\section*{Roughness spectrum of an initially flat surface with linear smoothing and white noise}

\textbf{Question.} I am modelling the top surface of an amorphous carbon hard mask while an oxygen plasma thins it. In the frame that moves with the mean etch front, the height $h(x,t)$ obeys
\begin{equation}
\frac{\partial h}{\partial t}=\nu\,\frac{\partial^2 h}{\partial x^2}-K\,\frac{\partial^4 h}{\partial x^4}+\eta(x,t),
\label{eq:model}
\end{equation}
where $\nu$ and $K$ are positive and $\eta$ is white noise with correlator $2D\,\delta(x-x')\,\delta(t-t')$. The surface is flat at $t=0$. For the steady state I find the spectrum $D/(\nu k^2+Kk^4)$, but its integral over $k$ diverges at $k=0$, so I get no rms roughness from it. What is the spectrum after a finite etch time, where do the factors of two go, and what roughness follows for 30 s of etching on a profile 1000 nm long?

\textbf{Answer.} The spectrum is
\begin{equation}
S(k,t)=D\,\frac{1-e^{-2r(k)t}}{r(k)},\qquad r(k)=\nu k^2+Kk^4 .
\label{eq:result}
\end{equation}
At finite $t$ it tends to $2Dt$ as $k\to0$, and this removes your divergence. The derivation follows, then the rms roughness, then your numbers.

\subsection*{Premises and conventions}

The height varies along $x$ alone and is periodic with period $L$. The mean front speed is constant and has been removed by the choice of frame. The coefficients $\nu$, $K$ and $D$ are positive constants. The noise is real, has zero mean, and satisfies
\begin{equation}
\langle\eta(x,t)\,\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t'),
\label{eq:noise}
\end{equation}
with $x$ and $x'$ in the same period. Angle brackets denote the average over realisations of the noise. The derivation uses these two moments and makes no assumption about the rest of the noise distribution. Since $\eta$ is a velocity and the two delta functions carry an inverse length and an inverse time, $D$ has the dimension length$^3$/time.

The Fourier convention is
\begin{equation}
h_n(t)=\int_0^L h(x,t)\,e^{-ik_nx}\,dx,\qquad
h(x,t)=\frac1L\sum_{n=-\infty}^{\infty}h_n(t)\,e^{ik_nx},\qquad k_n=\frac{2\pi n}{L},
\label{eq:fourier}
\end{equation}
and the spectrum is defined as
\begin{equation}
S(k_n,t)=\frac{\langle|h_n(t)|^2\rangle}{L}.
\label{eq:defS}
\end{equation}
It is two-sided: $k$ and $-k$ are counted separately. Its dimension is length$^3$. A different normalisation of the transform or a one-sided spectrum would change the prefactor in \eqref{eq:result}.

\subsection*{Step 1: one equation for each mode}

Multiply \eqref{eq:model} by $e^{-ik_nx}$ and integrate over one period. Integration by parts moves the derivatives from $h$ to the exponential. The boundary terms cancel because both factors are periodic. Each derivative of $h$ thereby becomes a factor $ik_n$, so
\begin{equation}
\int_0^L\frac{\partial^2h}{\partial x^2}e^{-ik_nx}dx=-k_n^2h_n,\qquad
\int_0^L\frac{\partial^4h}{\partial x^4}e^{-ik_nx}dx=k_n^4h_n .
\end{equation}
With $\eta_n$ defined from $\eta$ as $h_n$ is from $h$, the result is
\begin{equation}
\frac{dh_n}{dt}=-r_nh_n+\eta_n(t),\qquad r_n=\nu k_n^2+Kk_n^4 .
\label{eq:mode}
\end{equation}
White noise is not an ordinary function, so \eqref{eq:model} is understood in this mode-by-mode sense. Both smoothing terms contribute positively to $r_n$: without noise, every mode with $n\neq0$ decays as $e^{-r_nt}$.

\subsection*{Step 2: the noise that drives a mode}

Insert \eqref{eq:noise} into the product of two noise modes:
\begin{align}
\langle\eta_n(t)\,\eta_m^*(t')\rangle
&=2D\,\delta(t-t')\int_0^L\!\!\int_0^L e^{-ik_nx+ik_mx'}\,\delta(x-x')\,dx\,dx'\nonumber\\
&=2D\,\delta(t-t')\int_0^Le^{-i(k_n-k_m)x}\,dx
=2DL\,\delta_{nm}\,\delta(t-t').
\label{eq:modenoise}
\end{align}
The last integral equals $L$ for $n=m$. For $n\neq m$ it runs over a whole number of oscillations and vanishes. Different modes therefore receive uncorrelated noise, and all modes receive noise of the same strength.

\subsection*{Step 3: solve the mode equation}

Multiplication of \eqref{eq:mode} by $e^{r_nt}$ turns its first two terms into a total derivative:
\begin{equation}
\frac{d}{dt}\left(e^{r_nt}h_n\right)=e^{r_nt}\eta_n(t).
\end{equation}
Integrate from $0$ to $t$. The flat start gives $h_n(0)=0$, hence
\begin{equation}
h_n(t)=\int_0^te^{-r_n(t-s)}\,\eta_n(s)\,ds .
\label{eq:solution}
\end{equation}
The amplitude is a sum of past noise, each contribution reduced by the smoothing that has acted since it arrived.

\subsection*{Step 4: average the square}

From \eqref{eq:solution} and \eqref{eq:modenoise},
\begin{align}
\langle h_n(t)h_m^*(t)\rangle
&=2DL\,\delta_{nm}\int_0^t\!\!\int_0^te^{-r_n(t-s)-r_m(t-s')}\,\delta(s-s')\,ds\,ds'\nonumber\\
&=2DL\,\delta_{nm}\int_0^te^{-2r_n(t-s)}\,ds .
\label{eq:square}
\end{align}
For each $s$ strictly between $0$ and $t$, the point $s'=s$ lies inside the integration range, so the delta function contributes its full weight. Set $n=m$, divide by $L$, and substitute $s\to t-s$:
\begin{equation}
S(k_n,t)=2D\int_0^te^{-2r_ns}\,ds=D\,\frac{1-e^{-2r_nt}}{r_n}.
\label{eq:integralform}
\end{equation}
This is \eqref{eq:result}. For $n=0$ the rate $r_0$ is zero and the integral gives $2Dt$, which is also the limit of the closed form as $r_n\to0$.

The factors of two can now be followed. One comes from the correlator $2D$. The other comes from squaring an amplitude that decays at rate $r$, so that its square decays at rate $2r$. They cancel in the prefactor, while the second one remains in the exponent.

\subsection*{Step 5: the same factor from noise held constant in short steps}

Divide the etch time into $M$ steps of length $\Delta=t/M$ and hold $\eta_n$ constant during each step. Let its values in different steps be uncorrelated. The mean square value in one step is that of white noise averaged over the step,
\begin{equation}
\frac{1}{\Delta^2}\int_0^\Delta\!\!\int_0^\Delta2DL\,\delta(s-s')\,ds\,ds'=\frac{2DL}{\Delta}.
\end{equation}
By \eqref{eq:solution}, step $j$ contributes to $h_n(t)$ its noise value times
\begin{equation}
\int_{(j-1)\Delta}^{j\Delta}e^{-r(t-s)}ds=e^{-r(M-j)\Delta}\,\frac{1-e^{-r\Delta}}{r},
\end{equation}
where $r=r_n>0$. The mean squares of the steps add because the steps are uncorrelated. Summing the geometric series gives
\begin{align}
S_\Delta
&=\frac{2D}{\Delta}\,\frac{(1-e^{-r\Delta})^2}{r^2}\,\frac{1-e^{-2rt}}{1-e^{-2r\Delta}}\nonumber\\
&=\frac{2D}{r^2\Delta}\tanh\!\left(\frac{r\Delta}{2}\right)\left(1-e^{-2rt}\right).
\label{eq:steps}
\end{align}
As $\Delta\to0$ at fixed $t$, $\tanh(r\Delta/2)/\Delta\to r/2$, and \eqref{eq:steps} becomes \eqref{eq:result}. The prefactor $D/r$ is confirmed.

\subsection*{What the spectrum does}

Since $1-e^{-u}$ is smaller than both $u$ and 1 for $u>0$, the spectrum at $k\neq0$ and $t>0$ lies below two limits:
\begin{equation}
S(k,t)<2Dt,\qquad S(k,t)<\frac{D}{r(k)} .
\label{eq:bounds}
\end{equation}
It approaches the first for $2rt\to0$, where smoothing has not yet acted, and the second for $2rt\to\infty$, where noise and smoothing balance. The integral in \eqref{eq:integralform} also shows that $S$ grows with $t$ at fixed $k$ and falls with $|k|$ at fixed $t$, because $r$ grows with $|k|$.

Take $2r(k_c)t=1$ as the border between the two regimes. This is a quadratic equation for $k_c^2$, and its positive solution is
\begin{equation}
k_c^2=\frac{1}{2}\,\frac{-\nu+\sqrt{\nu^2+(2/t)\,K}}{K}.
\label{eq:kc}
\end{equation}
At $k_c$ the spectrum has reached the fraction $1-1/e$ of its steady value. Shorter wavelengths are closer to their steady values and longer ones are further away. As $t$ increases, $k_c$ decreases and the steady part of the spectrum extends to longer wavelengths.

\subsection*{The rms roughness is finite}

Let $\bar h=h_0/L$ be the mean height over the period. Removing it removes the mode $n=0$. By \eqref{eq:square} different modes are uncorrelated, so the mean square deviation is the same at every $x$:
\begin{equation}
W^2(t)=\langle(h-\bar h)^2\rangle=\frac1L\sum_{n\neq0}S(k_n,t)
=\frac{2}{L}\sum_{n=1}^{\infty}S(k_n,t).
\label{eq:W}
\end{equation}
The sum converges because $S(k_n,t)<D/(Kk_n^4)$.

As $L\to\infty$ at fixed $t$, the mode spacing $2\pi/L$ tends to zero and the sum becomes the integral $\int S\,dk/(2\pi)$. Since $S$ falls with $|k|$, each term of the sum is at most the average of $S$ over the preceding interval of width $2\pi/L$, so the integral bounds the sum for every $L$. Dropping $K$ from $r$ increases $S$. With \eqref{eq:integralform} and the Gaussian integral this gives
\begin{equation}
W^2(t)\le\frac{D}{\pi}\int_0^t\!ds\int_{-\infty}^{\infty}\!dk\,e^{-2\nu sk^2}
=\frac{D}{\pi}\int_0^t\sqrt{\frac{\pi}{2\nu s}}\,ds
=D\sqrt{\frac{2t}{\pi\nu}} .
\label{eq:Wbound}
\end{equation}
The roughness is finite at every finite time, even on an infinite line. Your divergence has a definite meaning there: $S$ rises monotonically to $D/r$, whose integral diverges, so $W$ on an infinite line grows without limit as $t\to\infty$.

On a finite period the mode $k=0$ is absent from \eqref{eq:W}, and a steady roughness exists. Partial fractions give
\begin{equation}
\frac{1}{\nu k^2+Kk^4}=\frac1\nu\left(\frac1{k^2}-\frac1{k^2+q^2}\right),\qquad q^2=\frac{\nu}{K}.
\end{equation}
Two standard series are needed, with $a>0$:
\begin{equation}
\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}{6},\qquad
\sum_{n=1}^\infty\frac1{n^2+a^2}=\frac{\pi a\coth(\pi a)-1}{2a^2}.
\end{equation}
With $a=qL/(2\pi)$ and $b=\pi a=qL/2$ they yield
\begin{equation}
W_\infty^2=\frac2L\sum_{n=1}^\infty\frac{D}{r_n}
=\frac{DL}{12\nu}\left[1-\frac{3\,(b\coth b-1)}{b^2}\right].
\label{eq:Winf}
\end{equation}
The approach to this value is controlled by the slowest mode, $n=1$. Since $r_n\ge r_1$ for $n\ge1$,
\begin{equation}
W_\infty^2-W^2(t)=\frac2L\sum_{n=1}^\infty\frac{D}{r_n}e^{-2r_nt}\le e^{-2r_1t}\,W_\infty^2 .
\label{eq:deficit}
\end{equation}

\subsection*{Numbers for the carbon mask model}

Take your etch time of 30 s and period of 1000 nm. For the coefficients I use assumed values: $\nu=$ 2 nm$^2$/s, $K=$ 200 nm$^4$/s and $D=$ 0.5 nm$^3$/s. The results belong to this model mask and not to a particular carbon film.

Equation \eqref{eq:kc} gives $k_c=$ 0.0735 nm$^{-1}$, that is, a border wavelength $2\pi/k_c=$ 85.4 nm. Three wavelengths that fit into the period show the two regimes:

\begin{center}
\begin{tabular}{rrrrr}
$2\pi/k$ (nm) & $r$ (s$^{-1}$) & $S$ (nm$^3$) & $S/(2Dt)$ & $S/(D/r)$\\
\hline
500 & 3.21 × 10⁻⁴ & 29.7 & 0.990 & 0.0191\\
100 & 0.0110 & 22.0 & 0.732 & 0.484\\
20 & 2.15 & 0.233 & 0.00777 & 1
\end{tabular}
\end{center}

The longest wavelength is still near the noise limit $2Dt$, and the shortest has reached its steady value to the figures shown.

Each finite-time spectrum is flat at small $k$ and joins the steady curve $D/r$ at large $k$; with longer etching the plateau rises and the steady part extends to smaller $k$. The curves show \eqref{eq:result} after 30 s, 300 s and 3000 s, with $\nu=$ 2 nm$^2$/s, $K=$ 200 nm$^4$/s and $D=$ 0.5 nm$^3$/s held fixed. The vertical line marks $k_c$ for 30 s.

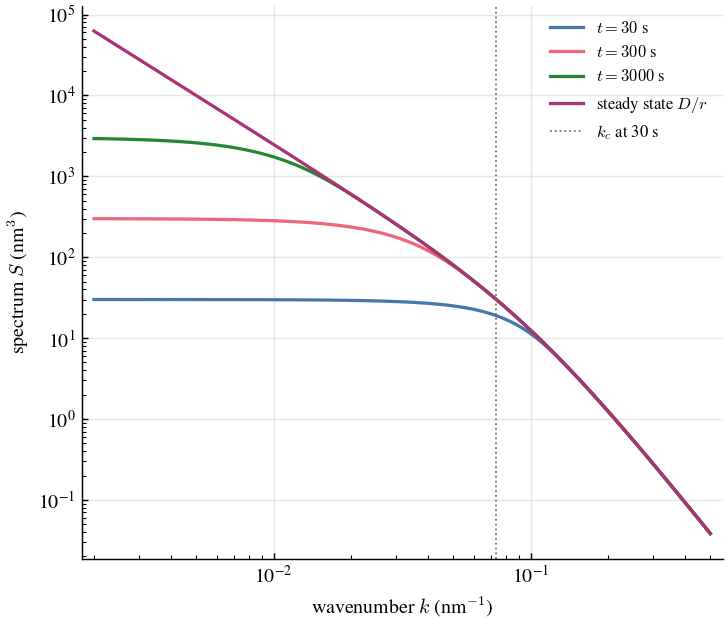

For the rms roughness, write $u_n=2r_nt$ in \eqref{eq:W}:
\begin{equation}
W^2(t)=\frac{4Dt}{L}\sum_{n=1}^{\infty}\frac{1-e^{-u_n}}{u_n}.
\label{eq:Wnum}
\end{equation}
If the sum stops after $N$ terms, the omitted part of $W^2$ is bounded by use of $S<D/(Kk_n^4)$ and $\sum_{n>N}n^{-4}<1/(3N^3)$:
\begin{equation}
\frac{2D}{KL}\left(\frac{L}{2\pi}\right)^4\frac{1}{3N^3}=\frac{DL^3}{24\pi^4KN^3}.
\end{equation}
With $N=$ 500 this bound is 8.55 × 10⁻⁶ nm$^2$. The sum gives $W^2=$ 0.883 nm$^2$, so the rms roughness after 30 s is
\begin{center}
$W=$ 0.939 nm.
\end{center}
The upper bound \eqref{eq:Wbound} is 1.24 nm for $W$, consistent with this value.

The steady roughness of the same periodic profile, from \eqref{eq:Winf}, is $W_\infty=$ 4.43 nm. The slowest mode has $1/(2r_1)=$ 6310 s. After five such times, 3.15 × 10⁴ s, equation \eqref{eq:deficit} guarantees that $W^2$ falls short of $W_\infty^2$ by at most the fraction 0.00674. At 30 s the ratio $W/W_\infty$ is 0.212, so the steady spectrum would overestimate the rms roughness of this model mask by a factor of 4.71.